# Adding a tenth of an electron charge

Follow a $0.1\,e$ portion joining a Gaussian charge of the same shape in a periodic dielectric with a neutralizing background. Periodicity changes the work from its isolated value; treating portion and charge as points predicts part of that change. The figure shows the rest.

Horizontally runs the charge in place, $q'$, from 0 to $2\,e$; vertically, the potential shift beyond the point-charge model, in mV. Two straight lines rise from the origin. Purple, the mean shift over the charge, ends near 18 mV. Red, the shift $C(q')$ at far sites, is half as steep. A dashed horizontal marks red's final height; a dashed vertical closes the pale triangle under purple. Our portion is the green strip from 1.4 to $1.5\,e$, reaching up to purple.

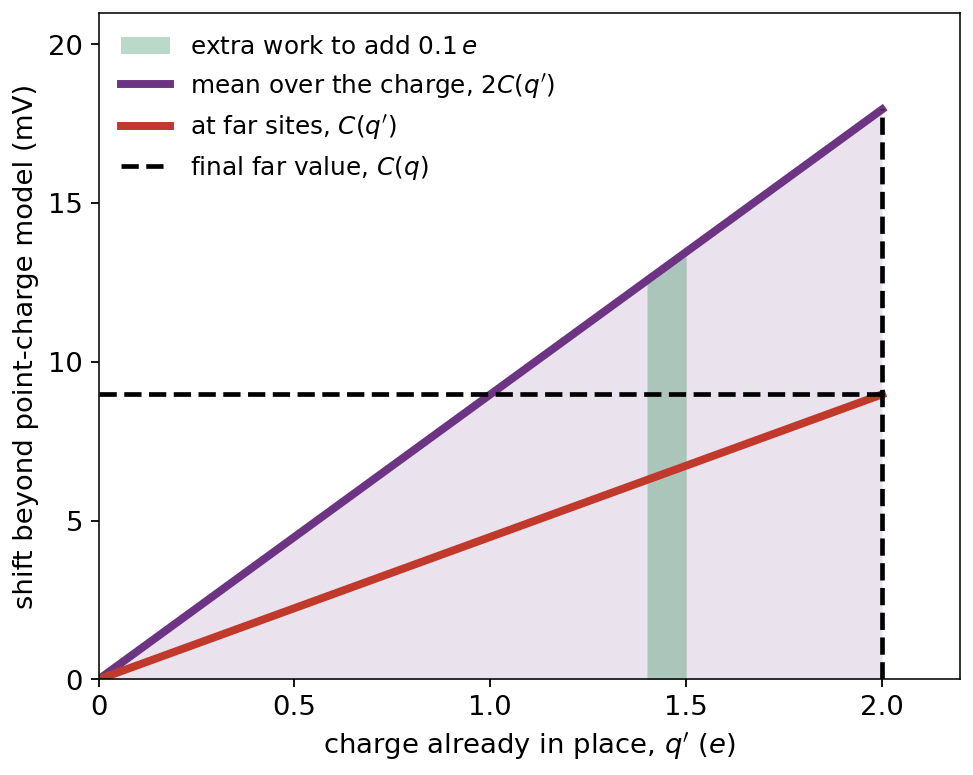

The strip's mean height is about 13 mV, so this remaining work is about 1.3 meV. Purple sets the height because the portion is itself spread out: averaging over it adds its variance to that of the charge in place, doubling the shift.

Now sum all the strips. The purple tip above the dashed horizontal fits the empty wedge below it on the left. The triangle becomes a rectangle of area $qC(q)$, with $q=2\,e$: the far shift multiplies the full charge, not half of it.